# Parquet decomposition and the accuracy of the parquet approximation

## Model and conventions

We treat the Hubbard model

$$H=-t\sum_{j,\sigma}\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\text{h.c.}\right)+U\sum_j n_{j\uparrow}n_{j\downarrow}-\mu\sum_{j,\sigma}n_{j\sigma}$$

on a ring of six sites, a model of six coupled semiconductor quantum dots with one orbital each. We set $\hbar=1$ and keep $\beta=1/k_BT$ finite. Imaginary time is cut into slices, so that the path integral has finitely many Grassmann variables. The continuum limit is taken in each coefficient of the series in $U$.

Collect all variables into one field $\psi_a$. The index $a$ holds site, time, spin and the choice between $c$ and $\bar c$, and repeated indices are summed. The weight is $e^{-S}$, its integral is $Z$, and

$$S=-\tfrac12\psi_a(G_0^{-1})_{ab}\psi_b+\tfrac1{4!}\hat U_{abcd}\psi_a\psi_b\psi_c\psi_d .$$

The matrix $G_0$ is antisymmetric. The tensor $\hat U$ is totally antisymmetric and equals $U$ for $(\bar c_\uparrow,c_\uparrow,\bar c_\downarrow,c_\downarrow)$ at one space-time point. The propagator, self-energy and full vertex are defined by $G_{ab}=-\langle\psi_a\psi_b\rangle$, $G^{-1}=G_0^{-1}-\Sigma$ and

$$\langle\psi_a\psi_b\psi_c\psi_d\rangle=G_{ab}G_{cd}-G_{ac}G_{bd}+G_{ad}G_{bc}-G_{aa'}G_{bb'}G_{cc'}G_{dd'}F_{a'b'c'd'} .\tag{1}$$

Thus $F=\hat U+O(U^2)$. In this notation **crossing symmetry** is the total antisymmetry of $F$.

We read four-index objects as matrices with row $(ab)$ and column $(cd)$, and define

$$\Pi_{ab,cd}=\tfrac12G_{ac}G_{bd},\qquad X^\times_{ab,cd}=-X_{ac,bd}+X_{ad,bc}.$$

Call $X$ *pair-symmetric* if it is antisymmetric within each pair and equals its transpose. For such an $X$, the sum $X+X^\times$ changes sign under each of $a\leftrightarrow b$, $b\leftrightarrow c$ and $c\leftrightarrow d$, so it is totally antisymmetric.

The Grassmann integral of a derivative vanishes, which gives $\langle(\partial S/\partial\psi_a)\psi_b\rangle=\delta_{ab}$. With Dyson's equation this reads $(\Sigma G)_{ab}=-\tfrac16\hat U_{acde}\langle\psi_c\psi_d\psi_e\psi_b\rangle$. Inserting (1) gives the **Schwinger–Dyson equation**

$$\Sigma_{ab}=-\tfrac12\hat U_{abcd}G_{cd}-\tfrac16\hat U_{acde}G_{cc'}G_{dd'}G_{ee'}F_{c'd'e'b}.\tag{2}$$

## The result

Both routes below establish

$$F=\Lambda+\Phi+\Phi^\times,\qquad \Phi=\Gamma\Pi F,\qquad \Gamma=F-\Phi,\tag{3}$$

$$\Lambda=\hat U+E+O(U^5),\tag{4}$$

where $E$ is of order $U^4$ and does not vanish identically. Orders are counted at fixed $G$.

For legs $(a,b,c,d)$ of type $(\bar c,c,\bar c,c)$, the particle–hole, crossed particle–hole and particle–particle parts are $\Phi_{ph}=\Phi_{ab,cd}$, $\Phi_{\overline{ph}}=\Phi_{ad,bc}$ and $\Phi_{pp}=-\Phi_{ac,bd}$. Equation (3) then becomes

$$F=\Lambda+\Phi_{ph}+\Phi_{\overline{ph}}+\Phi_{pp},\qquad \Phi_r=\Gamma_r\,GG\,F,\qquad \Gamma_r=F-\Phi_r ,$$

where $GG$ stands for $\Pi$ with the legs and sign of channel $r$. The **parquet approximation** (PA) sets $\Lambda=\hat U$ and solves (2), (3) and Dyson's equation together. Two properties follow from (3) and (4).

**It is crossing symmetric.** Eliminating $\Gamma$ gives $\Phi=F\Pi F-F\Pi F\Pi F+\dots$, so $\Phi$ at order $n$ is built from lower orders of $F$. If these are totally antisymmetric, $\Phi$ is pair-symmetric at order $n$, and $\hat U+\Phi+\Phi^\times$ is totally antisymmetric at that order. Induction starts from $F=\hat U$.

**Its errors start at $U^4$ in $F$ and $U^5$ in $\Sigma$.** By the same recursion, $F$ and $F^{\rm PA}$ agree through third order, and $F-F^{\rm PA}=E+O(U^5)$. Equation (2) supplies one more factor $\hat U$, so the leading term of $\Sigma-\Sigma^{\rm PA}$ is

$$\Delta\Sigma_{ab}=-\tfrac16\hat U_{acde}G_{cc'}G_{dd'}G_{ee'}E_{c'd'e'b}.\tag{5}$$

The two self-consistent propagators therefore differ by $O(U^5)$. This feeds back into $\Sigma$ at $O(U^6)$ and into $F$ at $O(U^7)$, and leaves the leading errors unchanged.

## Route A: cutting graphs

### A1. Skeleton graphs

By the skeleton expansion theorem, $F$ is the sum of all connected graphs with four amputated legs, nodes $\hat U$, lines $G$ and no self-energy insertions.

For a nonempty set $P$ of nodes, let $d(P)$ be the number of lines leaving $P$ plus the number of legs attached to it. Each node has four ends and each line inside $P$ uses two, so $d(P)$ is even. A value of 0 or 2 would mean a disconnected piece or a self-energy insertion. Hence

$$d(P)\ge4.\tag{6}$$

A graph is *reducible in the channel* $(ab|cd)$ if cutting two lines separates a set $P$ carrying legs $a,b$ from the remaining nodes, which carry $c,d$. Four legs can be paired in three ways, so there are three channels.

### A2. No graph is reducible in two channels

Suppose that $P$ is a cut for $(ab|cd)$ and $Q$ a cut for $(ac|bd)$. Together they divide the nodes into four sets: $P\cap Q$, $P\setminus Q$, $Q\setminus P$ and the rest. Each set carries one leg, so by (6) at least three lines leave it. At least $4\cdot3/2=6$ lines then join different sets.

Each of these lines belongs to one of the two cuts, which hold at most four lines together. This is a contradiction.

The graphs thus fall into four disjoint classes. Let $\Lambda$ be the sum of those reducible in no channel, and $\Phi_{ab,cd}$ the sum of those reducible in $(ab|cd)$. Permuting the legs, with the fermionic sign, gives $\Phi^\times$ for the other two classes. This proves the first equation of (3).

### A3. The Bethe–Salpeter equation

Let $P$ and $Q$ now be two cuts in the same channel, both containing legs $a,b$. The sets $P\setminus Q$ and $Q\setminus P$ carry no legs. A line leaving either set belongs to one of the cuts, and a line joining the two sets belongs to both. Therefore

$$d(P\setminus Q)+d(Q\setminus P)\le4 .$$

By (6), one of the sets is empty. The cuts in one channel are therefore nested, and a reducible graph has a unique smallest $P$.

The part inside this $P$ is irreducible in the channel, so it is a graph of $\Gamma=F-\Phi$. The part outside is a graph of $F$. Conversely, joining any two such graphs by two lines gives a skeleton graph, because a set of nodes drawn from both has $d\ge4+4-4$. Each reducible graph arises once in this way.

The weight of the joint is that of the second cumulant of the effective action, with Wick contractions between the two factors:

$$-\left\langle\tfrac12\Gamma_{ab,ef}\psi_e\psi_f\;\tfrac12F_{hk,cd}\psi_h\psi_k\right\rangle_{\rm conn}=\tfrac12\Gamma_{ab,ef}G_{eh}G_{fk}F_{hk,cd}.$$

This is $\Phi=\Gamma\Pi F$, which completes (3).

### A4. The smallest irreducible graphs

The single node contributes $\hat U$ to $\Lambda$. Consider a graph of $\Lambda$ with more than one node.

- Three or four legs on one node would leave the other nodes with $d\le2$, against (6).
- Two legs on one node would make that node one side of a two-line cut.

The four legs therefore sit on four different nodes, and **$\Lambda$ has no term of second or third order**.

With four nodes, each has one leg and three line ends. A triple line between two nodes violates (6). A double line gives that pair two legs and two outgoing lines, which is a two-line cut. So every pair of nodes is joined by a single line. This graph is the **envelope**, a square with both diagonals. It is irreducible, since separating any two nodes from the other two cuts four lines.

For its weight, put $A_a=\tfrac16\hat U_{aefh}\psi_e\psi_f\psi_h$. The fourth cumulant gives $E=-\langle A_aA_bA_cA_d\rangle$, restricted to contractions of envelope shape. There are $6^4$ of these, which cancel the four factors $\tfrac16$. The pairing written below has nine crossings, which cancel the minus sign:

$$E_{abcd}=\hat U_{aefh}\hat U_{be'kl}\hat U_{cf'k'm}\hat U_{dh'l'm'}\,G_{ee'}G_{ff'}G_{hh'}G_{kk'}G_{ll'}G_{mm'}.\tag{7}$$

Now take the legs $\bar c_\uparrow(1),c_\uparrow(2),\bar c_\downarrow(3),c_\downarrow(4)$, where the numbers label space-time points. Write $g_{xy}=-\langle c(x)\bar c(y)\rangle$, equal for both spins. Each Hubbard node has one line of each spin passing through it, and two assignments of spins and arrows meet this condition:

$$E(1,2,3,4)=-U^4g_{14}g_{32}\left(g_{13}g_{34}g_{42}g_{21}+g_{12}g_{24}g_{43}g_{31}\right).\tag{8}$$

This is a nonzero polynomial in $g$, which proves (4).

## Route B: functional derivatives

### B1. The Bethe–Salpeter equation as a chain rule

Let $G_0^{-1}$ change by an arbitrary small antisymmetric matrix $J$, including components that pair $c$ with $c$. Since $G=G_0+O(U)$, the relation between $G_0$ and $G$ can be inverted as a power series, and $\Sigma$ is a functional of $G$. In this route we *define* $\Gamma$ by

$$\delta\Sigma_{ab}=-\tfrac12\Gamma_{ab,cd}\,\delta G_{cd}.$$

Treat $J$ and $\delta G$ as vectors with a pair index. Differentiating the average $G$ and using (1) gives

$$\delta G=2(\Pi+\Pi F\Pi)J .$$

Differentiating Dyson's equation gives

$$\delta G=2\Pi(J-\delta\Sigma)=2\Pi J+\Pi\Gamma\,\delta G .$$

Insert the first expression into the second. Since $J$ is arbitrary and $\Pi$ is invertible on antisymmetric pairs,

$$F=\Gamma+\Gamma\Pi F.\tag{9}$$

Set $\Phi=\Gamma\Pi F$ and define $\Lambda$ as the remainder,

$$\Lambda=F-\Phi-\Phi^\times=\Gamma-\Phi^\times.\tag{10}$$

Then (3) holds, and the task is to compute $\Lambda$.

### B2. A closed recursion

Introduce the Legendre transform

$$\Omega[G]=-\ln Z-\tfrac12(G_0^{-1})_{ab}G_{ab}-\tfrac12\ln\det G .$$

From $\delta(-\ln Z)=\tfrac12J_{ab}G_{ab}$, its first and second derivatives along a straight line $G+s\,\delta G$ are

$$\delta\Omega=-\tfrac12\Sigma_{ab}\,\delta G_{ab},\qquad \delta^2\Omega=\tfrac14\,\delta G\cdot\Gamma\cdot\delta G.\tag{11}$$

Let a subscript $n$ denote the order in $U$. By induction through (2) and (9), $\Omega_n$ is homogeneous of degree $2n$ in $G$. Euler's theorem gives $2n\,\Omega_n=-\tfrac12(\Sigma_n)_{ab}G_{ab}$, and (2) turns this into

$$\Omega_n=-\frac1{6n}\operatorname{Tr}\left(\hat U\Pi F_{n-1}\Pi\right),\qquad n\ge2.\tag{12}$$

So $F_{n-1}$ gives $\Omega_n$, equation (11) gives $\Gamma_n$, and (9) gives $F_n$.

To read off $\Gamma_n$ we use $\delta^2\Pi_{ab,cd}=\delta G_{ac}\delta G_{bd}$. Renaming indices shows that, for pair-symmetric $X$,

$$-\tfrac12\operatorname{Tr}(X\,\delta^2\Pi)=\tfrac14\,\delta G\cdot X^\times\cdot\delta G.\tag{13}$$

### B3. Orders one to three

**First order.** The first term of (2) gives $\Gamma_1=F_1=\Lambda_1=\hat U$.

**Second order.** Here $\Phi_2=B$, with $B=\hat U\Pi\hat U$, and $\Omega_2=-\tfrac1{12}\operatorname{Tr}(\hat U\Pi)^2$. The four factors $G$ in this trace are equivalent, because $\hat U$ is totally antisymmetric. Each of the twelve ordered choices of two factors to vary contributes $\tfrac12\operatorname{Tr}(B\,\delta^2\Pi)$ to the second derivative of the trace. Thus

$$\delta^2\Omega_2=-\tfrac12\operatorname{Tr}(B\,\delta^2\Pi).$$

By (13), $\Gamma_2=B^\times$. Hence $\Lambda_2=0$ and $F_2=B+B^\times$.

**Third order.** The three terms of $F_2$ contribute equally to (12), again by the antisymmetry of $\hat U$. Therefore $\Omega_3=-\tfrac16\operatorname{Tr}(\hat U\Pi)^3$. The two variations fall either on the same $\Pi$ or on different ones:

$$\delta^2\Omega_3=-\tfrac12\operatorname{Tr}(B\Pi\hat U\,\delta^2\Pi)-\operatorname{Tr}(B\,\delta\Pi\,\hat U\,\delta\Pi).$$

The matrix $Y=B^\times\Pi\hat U$ has components $Y_{ac,eh}=-B_{ab,cd}G_{bk}G_{df}\hat U_{efhk}$. The last trace is therefore

$$B_{ab,cd}\,\delta G_{ce}G_{df}\,\hat U_{efhk}\,\delta G_{ha}G_{kb}=Y_{ac,he}\,\delta G_{ah}\delta G_{ce}=\operatorname{Tr}(Y\,\delta^2\Pi).$$

Since $\delta^2\Pi$ is a symmetric matrix, $Y$ may be replaced by $\tfrac12(Y+Y^T)$, and

$$\delta^2\Omega_3=-\tfrac12\operatorname{Tr}\left[\left(B\Pi\hat U+B^\times\Pi\hat U+\hat U\Pi B^\times\right)\delta^2\Pi\right].$$

The sum in round brackets equals $\Gamma_2\Pi\hat U+\hat U\Pi F_2=\Phi_3$. By (13), $\Gamma_3=\Phi_3^\times$, and (10) gives $\Lambda_3=0$.

### B4. The fourth order does not cancel

The recursion expresses $E=\Lambda_4$ as a sum of contractions of $\hat U$ and $G$ whose coefficients do not depend on the number of variables. One case with $E\ne0$ therefore shows that the sum is not identically zero.

Take four variables $(\psi_1,\dots,\psi_4)=(\bar c_\uparrow,c_\uparrow,\bar c_\downarrow,c_\downarrow)$ with

$$S=-g_0^{-1}(\bar c_\uparrow c_\uparrow+\bar c_\downarrow c_\downarrow)+u\,\bar c_\uparrow c_\uparrow\bar c_\downarrow c_\downarrow .$$

Expanding the exponential gives $Z=g_0^{-2}-u$ and $\langle\psi_1\psi_2\psi_3\psi_4\rangle=1/Z$. With $z=ug_0^2$, $g=\langle\bar c_\uparrow c_\uparrow\rangle$ and $F=F_{1234}$, equation (1) yields

$$g=\frac{g_0}{1-z},\qquad g^2F=z,\qquad g^2u=\frac{z}{(1-z)^2}.$$

The matrix $\Pi F$ exchanges the pairs $(12)$ and $(34)$ with a factor $z$, and multiplies each of the other four pairs by $-z$. Solving (9) in these blocks gives

$$\Phi_{ph}=-\frac{Fz^2}{1-z^2},\qquad \Phi_{pp}=\Phi_{\overline{ph}}=-\frac{Fz}{1-z}.$$

Subtracting the three parts from $F$ leaves

$$\Lambda-u=-\frac{2z^4}{g^2(1-z)^2(1+z)}=-2u^4g^6+O(u^5).\tag{14}$$

This proves (4). Equation (2) here reads $\Sigma=ug-ug^3F$, so $\Delta\Sigma=2u^5g^9$ is nonzero as well.

The two routes agree: setting every $g_{xy}=g$ and $U=u$ in (8) gives $-2u^4g^6$.

## The leading errors on the six-site ring

In the leading errors, $g$ may be replaced by the free propagator. For sites a distance $j$ apart and $0<\tau<\beta$,

$$g_j(\tau)=-\frac16\sum_{\nu=0}^{5}\cos\frac{\pi\nu j}{3}\;\frac{e^{-\varepsilon_\nu\tau}}{1+e^{-\beta\varepsilon_\nu}},\qquad \varepsilon_\nu=-2t\cos\frac{\pi\nu}{3}-\mu,$$

and $g_j(\tau-\beta)=-g_j(\tau)$.

### Vertex

Put the four points of (8) on one site, at times $0$, $\beta/4$, $\beta/2$ and $3\beta/4$. With $g(\tau)$ the on-site propagator,

$$E=2U^4\,g(\beta/4)^3\,g(\beta/2)^2\,g(3\beta/4).$$

Every term of the on-site sum is negative, so $E>0$. The fourth-order vertex error is present on the ring for every $t$ and $\mu$.

As an example take an assumed hopping of 1 meV, a temperature of 4 K and half filling. Half filling means $\mu=U/2$, so the free propagator has $\mu=0$. Then $g(\beta/4)$ and $g(3\beta/4)$ both equal −0.230, $g(\beta/2)$ is −0.166, and the model has $E/U^4$ = 1.55 × 10⁻⁴.

### Self-energy

Insert (8) into (5), and exchange the integration labels 3 and 4 in the second term. For spin up, between points 0 and 2,

$$\Delta\Sigma(0,2)=U^5\int_{1,3,4}g_{01}g_{13}g_{34}g_{42}\left(g_{03}g_{32}g_{21}g_{14}g_{40}+g_{04}g_{41}g_{12}g_{23}g_{30}\right),\tag{15}$$

where each integral includes a sum over sites. The bracket is a closed loop of five spin-down lines plus the same loop reversed.

**At half filling** the free levels obey $\varepsilon_{\nu+3}=-\varepsilon_\nu$, which gives $g_{xy}=-(-1)^{j_x+j_y}g_{yx}$. Reversing the loop produces five minus signs, while the site factors cancel in pairs. The bracket vanishes, so on the half-filled ring the self-energy error is $O(U^6)$.

**Away from half filling** we test (15) through $\mathcal I=\int_{0,2}\Delta\Sigma(0,2)\,g_{20}$ at $t=0$. Let $\rho$ be the free occupation per spin and $q=\rho-1$. Then $g(\tau)=q\,e^{\mu\tau}$ for $\tau>0$ and $\rho\,e^{\mu\tau}$ for $\tau<0$. The exponentials cancel around each loop, so the integrand depends on the order of the five times alone.

Five time-ordered points admit twelve undirected five-cycles. Summed over both directions, the cycle that visits the times in order has weight $w_1=\rho q(\rho^3+q^3)$. The other eleven take two or three steps backward in time and have weight $w_2=\rho^2q^2(\rho+q)$.

The up and down loops are complementary cycles, so two of the twelve choices give $w_1w_2$ and ten give $w_2^2$. Averaging over the 24 directed cycles and summing over the six sites gives

$$\mathcal I=\tfrac{6}{24}(\beta U)^5\left(2w_1w_2+10w_2^2\right)=-\tfrac12(\beta U)^5\rho^3(1-\rho)^3(1-2\rho)^2\left[1-6\rho(1-\rho)\right].$$

At $\rho=1/4$ the ratio $\mathcal I/(\beta U)^5$ is 1.03 × 10⁻⁴. Since $\mathcal I$ is continuous in $t$, the fifth-order error is nonzero on the ring at this chemical potential for sufficiently small $\beta t$.

How does the fifth-order error depend on the filling? The plot shows $\mathcal I/(\beta U)^5$ against $\rho$ for the six sites at $t=0$, a curve symmetric about its double zero at half filling. It is positive on both sides of that zero, changes sign at $\rho$ = 0.211 and 0.789, and returns to zero from below for the empty and the full ring.

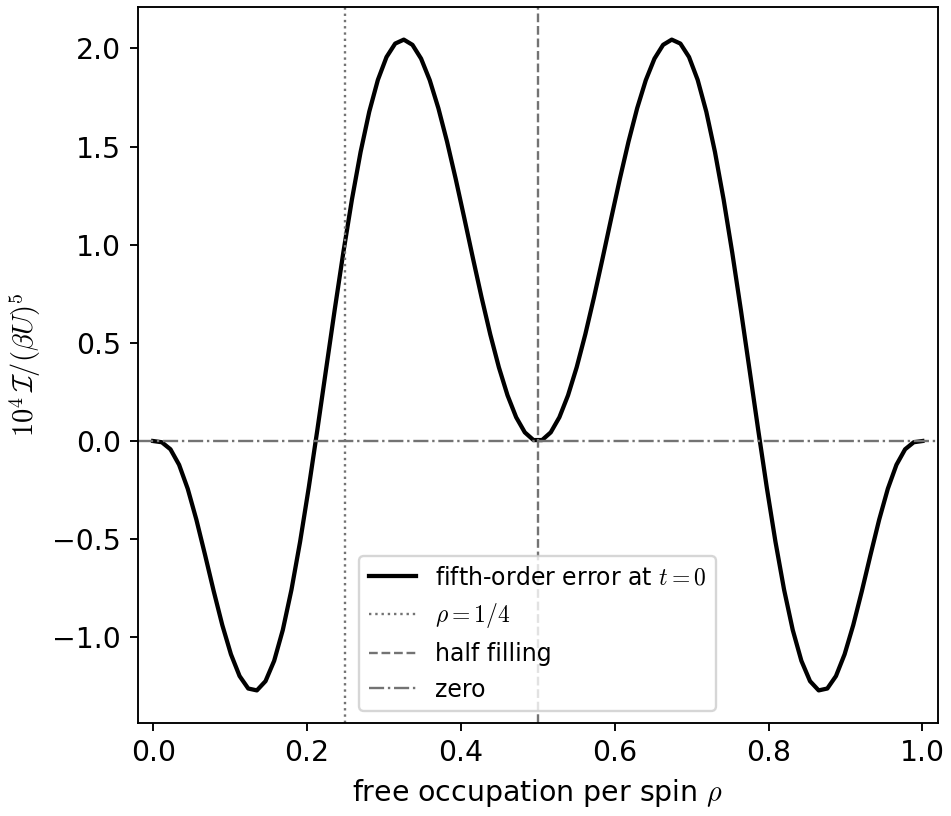

## What each route assumes

**Both routes** use a quadratic action with invertible $G_0$, a quartic interaction and a finite temperature. They treat all quantities as formal power series in $U$. The result identifies the first coefficients in which the approximation differs from the full theory, and it is no bound on the error at a given $U$. Neither route uses the ring geometry to reach (3) and (4).

**Route A** assumes Wick's theorem and the skeleton expansion. Its topological input is (6), which rests on even nodes and on lines that are full propagators. It needs no variation of $G$. It identifies $\Lambda$ to all orders as the sum of the graphs irreducible in all three channels, and it gives $E$ explicitly.

**Route B** assumes that $Z$ is defined for arbitrary antisymmetric sources, including pair sources that are set to zero after differentiation. It also uses the inversion of $G[G_0]$ on the branch that starts from $G=G_0$. It needs no classification of graphs, since $\Gamma$ is a derivative and $\Lambda$ a remainder. It obtains $\Lambda_2=\Lambda_3=0$ by algebra and $\Lambda_4\ne0$ from a solvable case, while the envelope shape of $\Lambda_4$ comes from route A.